# Hydration isotherm of an acceptor-doped oxide from one three-state site

## Problem

Ca-doped La$_2$O$_3$ is in equilibrium at temperature $T$ with wet oxygen of water partial pressure $p$ and oxygen partial pressure $p_{\mathrm{O_2}}$. Charges are counted relative to the perfect crystal, $e$ is the positive elementary charge, and square brackets denote numbers per volume. The oxide is described by a model with four premises.

1. Each Ca atom on a La site is an acceptor of charge $-e$. The acceptors have a fixed density $A$ and bind no other defect.
2. The oxygen sites are equivalent and have a density $N_\mathrm{O}>A$. A site holds an oxide ion $\mathrm{O_O}$ (charge 0), holds a hydroxide ion OH (charge $+e$, counted as one proton), or is a vacancy $\mathrm{V_O}$ (charge $+2e$). The model has no electrons, holes or further defects.
3. The bulk is uniform and neutral. The sites are independent apart from a common electrostatic potential $\phi$, whose value is set by neutrality.
4. The gas is ideal, and the solid exchanges hydrogen and oxygen with it until equilibrium is reached.

The hydration reaction is

$$\mathrm{H_2O(g)}+\mathrm{V_O^{\bullet\bullet}}+\mathrm{O_O^{\times}}\rightleftharpoons 2\,\mathrm{OH_O^{\bullet}},\tag{1}$$

where a dot marks a charge $+e$ and a cross marks zero charge.

**(a)** Derive the general isotherm $[\mathrm{OH}](p)$ from mass action and neutrality, with the density of oxide ions set equal to $N_\mathrm{O}$. Find its limits and its logarithmic slope.

**(b)** Derive the mass-action law from a single oxygen site with three states. Show that no state can be removed.

**(c)** Solve the one-site model in closed form, and find the effect of the oxygen pressure.

**(d)** Show in which limit the model gives the general isotherm, and bound the difference outside that limit.

**(e)** Evaluate both results for Ca on a fraction $y$ = 0.01 of the La sites at $T$ = 900 K. Find the temperatures at which the protons compensate one tenth, one half and nine tenths of the acceptors at $p$ = 2000 Pa.

**(f)** Decide whether a small cell that is neutral in each of its configurations gives the same isotherm.

## Solution

### (a) The general statement

With $[\mathrm{O_O}]$ replaced by $N_\mathrm{O}$, the mass-action law of reaction (1) and the neutrality condition are

$$K=\frac{[\mathrm{OH}]^2}{[\mathrm{V_O}]\,N_\mathrm{O}\,p},\qquad A=[\mathrm{OH}]+2[\mathrm{V_O}].\tag{2}$$

In this convention the hydration constant $K$ is an inverse pressure, and

$$k=K N_\mathrm{O}\,p$$

is a number density. Boltzmann's constant is written $k_\mathrm{B}$. The first of equations (2) reads $[\mathrm{OH}]^2=k[\mathrm{V_O}]$, and the second gives $[\mathrm{V_O}]=(A-[\mathrm{OH}])/2$. Eliminating the vacancies leaves

$$2[\mathrm{OH}]^2+k[\mathrm{OH}]-kA=0.$$

The product of the two roots is $-kA/2$, so one root is positive and the other is negative. The positive root is the isotherm:

$$\boxed{[\mathrm{OH}]=\frac{k}{4}\left[\sqrt{1+\frac{8A}{k}}-1\right]}\tag{3}$$

Define the degree of hydration $\theta=[\mathrm{OH}]/A$ and the reduced pressure $r=k/A$. The quadratic becomes

$$2\theta^2=r\,(1-\theta),\tag{4}$$

and its positive root is

$$\theta=\Theta(r)\equiv\frac r4\left[\sqrt{1+\frac8r}-1\right]=\frac{2}{1+\sqrt{1+8/r}}.\tag{5}$$

By (4), $r=2\theta^2/(1-\theta)$, which rises monotonically from 0 to infinity as $\theta$ goes from 0 to 1. Hence $\Theta$ is an increasing function with values between 0 and 1. Three cases follow from (4).

- **Dry limit, $k\ll A$.** Here $\theta\to0$ and $\theta\simeq\sqrt{r/2}$. Thus $[\mathrm{OH}]\simeq\sqrt{kA/2}$, and the vacancies compensate the acceptors with $[\mathrm{V_O}]\simeq A/2$.
- **Half hydration.** The value $\theta=1/2$ requires $r=1$, that is $k=A$. The corresponding pressure is $p_{1/2}=A/(KN_\mathrm{O})$.
- **Wet limit, $k\gg A$.** Here $\theta\to1$ and $1-\theta\simeq2/r$. Thus $[\mathrm{OH}]\simeq A$, and the remaining vacancy density is $[\mathrm{V_O}]\simeq A^2/k$.

The logarithmic differential of (4) is $2\,d\ln\theta=d\ln r-\theta\,d\ln\theta/(1-\theta)$. Since $r$ is proportional to $p$ at fixed $T$ and $A$, the slope of the isotherm on logarithmic axes is

$$\nu=\frac{\partial\ln[\mathrm{OH}]}{\partial\ln p}=\frac{d\ln\Theta}{d\ln r}=\frac{1-\theta}{2-\theta},\qquad 0<\nu<\tfrac12.\tag{6}$$

### (b) One site with three states

By premise 3 the grand partition function of the oxygen sublattice is a product of identical factors, one for each site. A single site therefore contains the whole equilibrium problem.

Take the oxide ion as the reference state. Let $f_\mathrm{H}$ and $f_\mathrm{V}$ be the free energies of the hydroxide state and of the vacant state relative to it at $\phi=0$. They include the vibrations and the possible orientations of the proton. Let $\mu_\mathrm{H}$ and $\mu_\mathrm{O}$ be the chemical potentials of hydrogen and oxygen per atom.

| State | Atoms relative to the reference | Charge | Grand free energy | Weight |
|---|---|---|---|---|
| $\mathrm{O_O}$ | no change | 0 | 0 | 1 |
| OH | one H added | $+e$ | $f_\mathrm{H}-\mu_\mathrm{H}+e\phi$ | $w_\mathrm{H}$ |
| $\mathrm{V_O}$ | one O removed | $+2e$ | $f_\mathrm{V}+\mu_\mathrm{O}+2e\phi$ | $w_\mathrm{V}$ |

The Gibbs weights are

$$w_\mathrm{H}=\exp\left(-\frac{f_\mathrm{H}-\mu_\mathrm{H}+e\phi}{k_\mathrm{B}T}\right),\qquad w_\mathrm{V}=\exp\left(-\frac{f_\mathrm{V}+\mu_\mathrm{O}+2e\phi}{k_\mathrm{B}T}\right).\tag{7}$$

With $Z=1+w_\mathrm{H}+w_\mathrm{V}$, the probabilities of the three states are

$$x_\mathrm{O}=\frac1Z,\qquad x_\mathrm{H}=\frac{w_\mathrm{H}}{Z},\qquad x_\mathrm{V}=\frac{w_\mathrm{V}}{Z}.$$

Each density is $N_\mathrm{O}$ times the corresponding probability.

Equilibrium with the ideal water vapour requires

$$2\mu_\mathrm{H}+\mu_\mathrm{O}=\mu_\mathrm{w}^\circ+k_\mathrm{B}T\ln(p/p^\circ),$$

where $\mu_\mathrm{w}^\circ$ is the chemical potential of a water molecule at the standard pressure $p^\circ$. Now form the ratio $x_\mathrm{H}^2/(x_\mathrm{V}x_\mathrm{O})$. The factor $Z$ cancels because reaction (1) has two sites on each side. The potential cancels because two hydroxide ions carry the charge of one vacancy. The chemical potentials remain in the combination $2\mu_\mathrm{H}+\mu_\mathrm{O}$, so that

$$\frac{x_\mathrm{H}^2}{x_\mathrm{V}x_\mathrm{O}}=\frac{w_\mathrm{H}^2}{w_\mathrm{V}}=Kp\equiv\kappa,\qquad K=\frac1{p^\circ}\exp\left(-\frac{\Delta G^\circ}{k_\mathrm{B}T}\right).\tag{8}$$

Here $\Delta G^\circ=2f_\mathrm{H}-f_\mathrm{V}-\mu_\mathrm{w}^\circ=\Delta H^\circ-T\Delta S^\circ$ is the standard free energy of hydration per water molecule. Equation (8) is the mass-action law in (2), with the density of oxide ions $N_\mathrm{O}x_\mathrm{O}$ in the place of $N_\mathrm{O}$.

Write $\alpha=A/N_\mathrm{O}$ for the number of acceptors per oxygen site, with $0<\alpha<1$. Neutrality fixes the mean charge of the site:

$$x_\mathrm{H}+2x_\mathrm{V}=\alpha.\tag{9}$$

Each of the three states is needed. Without the hydroxide state there are no protons. Without the vacancy, (9) gives $x_\mathrm{H}=\alpha$ at every pressure. Without the oxide ion, $x_\mathrm{H}+x_\mathrm{V}=1$ makes the left side of (9) at least 1, and (9) has no solution. One site with three states is thus the smallest model of this kind with a pressure-dependent proton content.

### (c) Closed solution of the model

Equation (9) and the normalisation of the probabilities give

$$x_\mathrm{V}=\frac{\alpha-x_\mathrm{H}}{2},\qquad x_\mathrm{O}=1-\frac{\alpha+x_\mathrm{H}}{2}.\tag{10}$$

Insertion into (8) yields

$$4x_\mathrm{H}^2=\kappa(\alpha-x_\mathrm{H})(2-\alpha-x_\mathrm{H})=\kappa\left(b-2x_\mathrm{H}+x_\mathrm{H}^2\right),$$

where $b=\alpha(2-\alpha)$. Divide by $\kappa x_\mathrm{H}^2$ and put $u=1/x_\mathrm{H}$:

$$bu^2-2u+1-\frac4\kappa=0.$$

Since $1-b=(1-\alpha)^2$, the roots are

$$u_\pm=\frac1b\left[1\pm\sqrt{(1-\alpha)^2+\frac{4b}{\kappa}}\right].$$

A positive vacancy probability requires $x_\mathrm{H}<\alpha$, that is $u>1/\alpha$. The square root exceeds $1-\alpha$. Therefore $u_+>(2-\alpha)/b=1/\alpha$, whereas $u_-<\alpha/b=1/(2-\alpha)<1/\alpha$. The admissible root is $u_+$.

The reduced pressure of part (a) is $r=k/A=\kappa/\alpha$. In terms of it, the degree of hydration of the site model, $\theta_\mathrm{s}=x_\mathrm{H}/\alpha$, is

$$\boxed{\theta_\mathrm{s}=\frac{2-\alpha}{1+\sqrt{(1-\alpha)^2+4(2-\alpha)/r}}}\tag{11}$$

The oxygen pressure does not appear in (11). To see where it goes, multiply $p_{\mathrm{O_2}}$ by a factor $\lambda$ at fixed $p$ and $T$. The potential $\mu_\mathrm{O}$ is half that of an O$_2$ molecule, so it rises by $\tfrac12k_\mathrm{B}T\ln\lambda$. The sum $2\mu_\mathrm{H}+\mu_\mathrm{O}$ is fixed, so $\mu_\mathrm{H}$ falls by $\tfrac14k_\mathrm{B}T\ln\lambda$. Both weights in (7) return to their former values when the electrostatic potential changes by

$$\Delta\phi=-\frac{k_\mathrm{B}T}{4e}\ln\lambda.\tag{12}$$

Neutrality then holds again with the same probabilities. Under premise 2 the oxygen pressure shifts $\phi$ and leaves all three densities unchanged.

### (d) Comparison with the general statement

Let $\alpha\to0$ at fixed $r$. Equation (11) becomes

$$\lim_{\alpha\to0}\theta_\mathrm{s}=\frac{2}{1+\sqrt{1+8/r}}=\Theta(r).$$

**In the dilute limit the three-state site gives the isotherm (3) at every reduced pressure.** The limit puts no restriction on the degree of hydration.

For finite $\alpha$, divide (8) by $\alpha$ and use (10):

$$2\theta_\mathrm{s}^2=r\,x_\mathrm{O}\,(1-\theta_\mathrm{s}),\qquad x_\mathrm{O}=1-\frac\alpha2(1+\theta_\mathrm{s}).\tag{13}$$

This is (4) with $r$ replaced by $rx_\mathrm{O}$, so $\theta_\mathrm{s}=\Theta(rx_\mathrm{O})$. The whole difference between the two results comes from the sites that defects take away from the oxide ions. At half hydration, for instance, $x_\mathrm{O}=1-3\alpha/4$, and the model reaches that point at $r=1/(1-3\alpha/4)$ instead of $r=1$.

Because $0<\theta_\mathrm{s}<1$, the oxide-ion fraction lies between $1-\alpha$ and 1. Integrate the slope (6) over $\ln r$ from $rx_\mathrm{O}$ to $r$ and use $0<\nu<1/2$:

$$0<\ln\frac{\Theta(r)}{\theta_\mathrm{s}}<\frac12\ln\frac1{x_\mathrm{O}}<\frac12\ln\frac1{1-\alpha}.$$

The relative deviation $\delta=1-\theta_\mathrm{s}/\Theta(r)$ therefore obeys

$$0<\delta<1-\sqrt{1-\alpha}\tag{14}$$

at all pressures and temperatures. Equation (3) lies above the model's proton density, by an amount that vanishes with the doping level.

To first order in $\alpha$, $\ln x_\mathrm{O}\simeq-\alpha(1+\theta)/2$ with $\theta=\Theta(r)$, and $\delta\simeq-\nu\ln x_\mathrm{O}$. The leading term of the deviation is thus

$$\delta_1=\frac{\alpha\,(1-\theta^2)}{2\,(2-\theta)}.\tag{15}$$

### (e) Numbers

**Densities.** The compiled lattice constants of A-type La$_2$O$_3$ are $a$ = 3.934 Å (Santana 2016) and $c$ = 6.13 Å (Rustad 2011). The model assumes a hexagonal cell with these edges, independent of temperature and doping, and an assumed content of 1 formula unit per cell. The cell has the volume $\Omega=\tfrac{\sqrt3}{2}a^2c$ = 82.2 Å$^3$ and holds two cation sites and three oxygen sites. Hence

- $N_\mathrm{O}=3/\Omega$ = 3.65 × 10²² cm$^{-3}$,
- $A=2y/\Omega$ = 2.43 × 10²⁰ cm$^{-3}$,
- $\alpha=2y/3$ = 0.00667.

**Hydration constant.** Take an assumed enthalpy $\Delta H^\circ$ = −1.2 eV and an assumed entropy $\Delta S^\circ/k_\mathrm{B}$ = −15, both per water molecule and independent of temperature. The standard pressure is $p^\circ$ = 100000 Pa. All the results below rest on these parameters and belong to the model, not to the material. At 900 K, equation (8) gives $K$ = 1.60 × 10⁻⁵ Pa$^{-1}$, and (3) reaches half hydration at $p_{1/2}=\alpha/K$ = 416 Pa.

**One point in full.** At $p$ = 2000 Pa one finds $k$ = 1.17 × 10²¹ cm$^{-3}$ and $r$ = 4.81. Equation (3) and neutrality give

- $[\mathrm{OH}]$ = 1.850 × 10²⁰ cm$^{-3}$,
- $[\mathrm{V_O}]$ = 2.921 × 10¹⁹ cm$^{-3}$.

The site model (11) gives $[\mathrm{OH}]=A\theta_\mathrm{s}$ = 1.848 × 10²⁰ cm$^{-3}$, with an oxide-ion fraction $x_\mathrm{O}$ = 0.9941. By (12), a tenfold rise of the oxygen pressure leaves these values unchanged and shifts $\phi$ by −44.6 mV.

**The isotherm at 900 K.** The columns follow from (5), (11), (6) and (15).

| $p$ (Pa) | $r$ | $\Theta(r)$ | $\theta_\mathrm{s}$ | $\nu$ | $10^3\,\delta$ | $10^3\,\delta_1$ |
|---|---|---|---|---|---|---|
| 2 | 0.00481 | 0.04787 | 0.04779 | 0.488 | 1.71 | 1.70 |
| 20 | 0.0481 | 0.14356 | 0.14331 | 0.461 | 1.76 | 1.76 |
| 200 | 0.481 | 0.38477 | 0.38410 | 0.381 | 1.76 | 1.76 |
| 2000 | 4.81 | 0.75999 | 0.75912 | 0.194 | 1.14 | 1.14 |
| 20000 | 48.1 | 0.96158 | 0.96134 | 0.0370 | 0.243 | 0.242 |

The slope falls from near 1/2 towards zero as the protons take over the compensation from the vacancies. Every deviation is positive and lies below the bound (14), which is $10^3(1-\sqrt{1-\alpha})$ = 3.34 on the scale of the table. The leading term $\delta_1$ reproduces each $\delta$ to within one part in a hundred.

**Temperature dependence.** By (8),

$$r=\frac{p}{\alpha p^\circ}\exp\left(\frac{\Delta S^\circ}{k_\mathrm{B}}-\frac{\Delta H^\circ}{k_\mathrm{B}T}\right).$$

Setting this equal to $2\theta^2/(1-\theta)$ gives the temperature at which (3) has a chosen degree of hydration:

$$T_\theta=\frac{\Delta H^\circ}{\Delta S^\circ+k_\mathrm{B}\ln\left[\dfrac{p\,(1-\theta)}{2\alpha p^\circ\theta^2}\right]}.\tag{16}$$

At $p$ = 2000 Pa, the degree of hydration is 9/10 at 835 K, 1/2 at 1002 K and 1/10 at 1379 K. Since the assumed $\Delta H^\circ$ is negative, heating lowers $r$ and drives water out of the model oxide.

The chain rule and (6) give the slope of an Arrhenius plot at fixed pressure:

$$-k_\mathrm{B}\frac{\partial\ln[\mathrm{OH}]}{\partial(1/T)}=\nu\,\Delta H^\circ.$$

It tends to $\Delta H^\circ/2$ in the dry limit and to zero in the wet limit. At 900 K and 2000 Pa it is −0.232 eV.

### (f) A cell that is neutral in each configuration

The single site obeys neutrality as an average, equation (9). Consider instead a cell with $M$ oxygen sites and $2m$ acceptors, so that $\alpha=2m/M$, and admit the neutral configurations alone. The dry cell holds $m$ vacancies. After it has taken up $n$ water molecules, with $0\le n\le m$, it holds $2n$ hydroxide ions, $m-n$ vacancies and $M-m-n$ oxide ions.

Each such arrangement has the weight $w_\mathrm{H}^{2n}w_\mathrm{V}^{m-n}=w_\mathrm{V}^m\kappa^n$. Dropping the common factor $w_\mathrm{V}^m$ and counting the arrangements gives

$$W_n=\frac{M!}{(2n)!\,(m-n)!\,(M-m-n)!}\,\kappa^n.$$

In the dilute limit $M\to\infty$ at fixed $m$ and $r$, the quotient $M!/(M-m-n)!$ is asymptotic to $M^{m+n}$, while $M\kappa=2mr$. Apart from a factor independent of $n$, the weights and the mean degree of hydration are then

$$W_n=\frac{m!\,(2mr)^n}{(2n)!\,(m-n)!},\qquad\theta_m=\frac{\sum_{n=0}^m nW_n}{m\sum_{n=0}^m W_n}.\tag{17}$$

The smallest cell, $m=1$, holds either one vacancy or two protons, with $W_0=1$ and $W_1=r$. It gives

$$\theta_1=\frac{r}{1+r}.$$

This shares the half-hydration point $r=1$ with (5), but at low pressure it is proportional to $p$ instead of $\sqrt p$. The proportionality to $p$ at low pressure holds for every finite $m$: $W_1/W_0=m^2r$, so $\theta_m\simeq mr$ as $r\to0$. **No cell with a fixed finite $m$ reproduces (3) at all pressures.**

The isotherm is recovered as the cell grows. The ratio of successive weights is

$$\frac{W_{n+1}}{W_n}=\frac{2mr\,(m-n)}{(2n+1)(2n+2)},$$

which decreases with $n$. For $m\to\infty$ at fixed $\theta=n/m$ it tends to $r(1-\theta)/(2\theta^2)$. By (4) this limit equals 1 at $\theta=\Theta(r)$, exceeds 1 below that value and is less than 1 above it. At any fixed distance in $n/m$ from $\Theta(r)$ the weights are therefore smaller than the peak by a factor that falls exponentially with $m$. The sums have $m+1$ terms, so the distribution concentrates at the peak and $\theta_m\to\Theta(r)$.

Down to what pressure does a neutral cell of a given size follow the isotherm? The plot shows $\theta_m$ from (17) for $m=1$, $4$ and $64$ together with $\Theta(r)$ from (5), all in the dilute limit and on logarithmic axes. All four curves saturate at 1 on the wet side, but on the dry side $\Theta(r)$ keeps the slope $1/2$ while each cell falls below it towards the line $\theta_m\simeq mr$ of slope 1, and the larger the cell, the lower the pressure at which it does so.

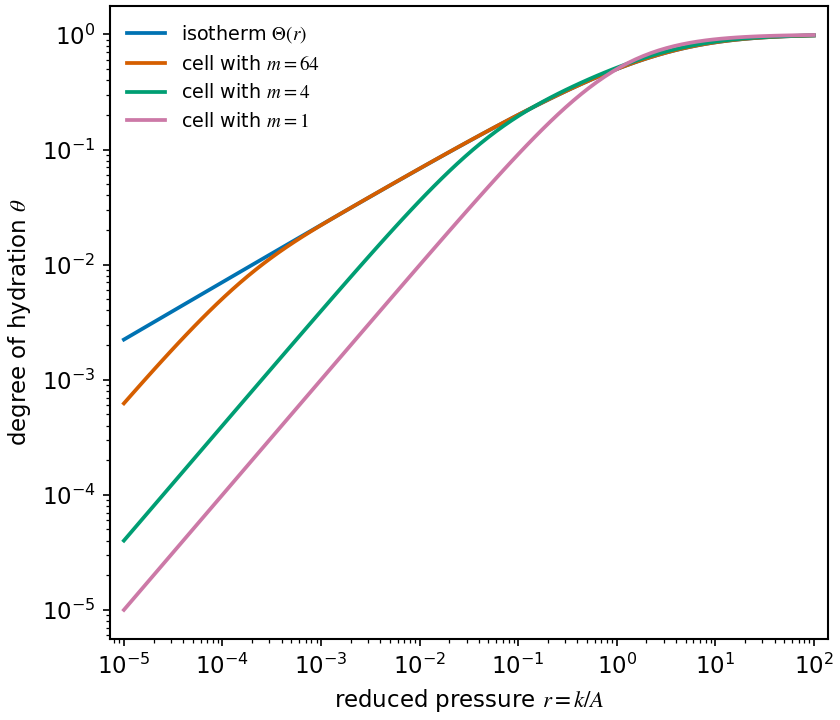

The sums (17) give the following values of $\theta_m$.

| Cell | $r=1/10$ | $r=1$ | $r$ = 10 |
|---|---|---|---|
| $m=1$ | 0.0909 | 0.5000 | 0.9091 |
| $m=4$ | 0.1951 | 0.5144 | 0.8664 |
| $m=64$ | 0.2004 | 0.5009 | 0.8548 |
| $\Theta(r)$ | 0.2000 | 0.5000 | 0.8541 |

At $m=64$ all three values agree with $\Theta(r)$ to within one part in a hundred. A large neutral cell and a single site that is neutral on average thus lead to the same dilute isotherm. Under premises 1 to 4, equation (3) is the proton density of the bulk oxide in the limit $A/N_\mathrm{O}\to0$ at fixed $k/A$. At finite doping the proton density follows from (11) and is smaller than (3) by a fraction less than $1-\sqrt{1-A/N_\mathrm{O}}$.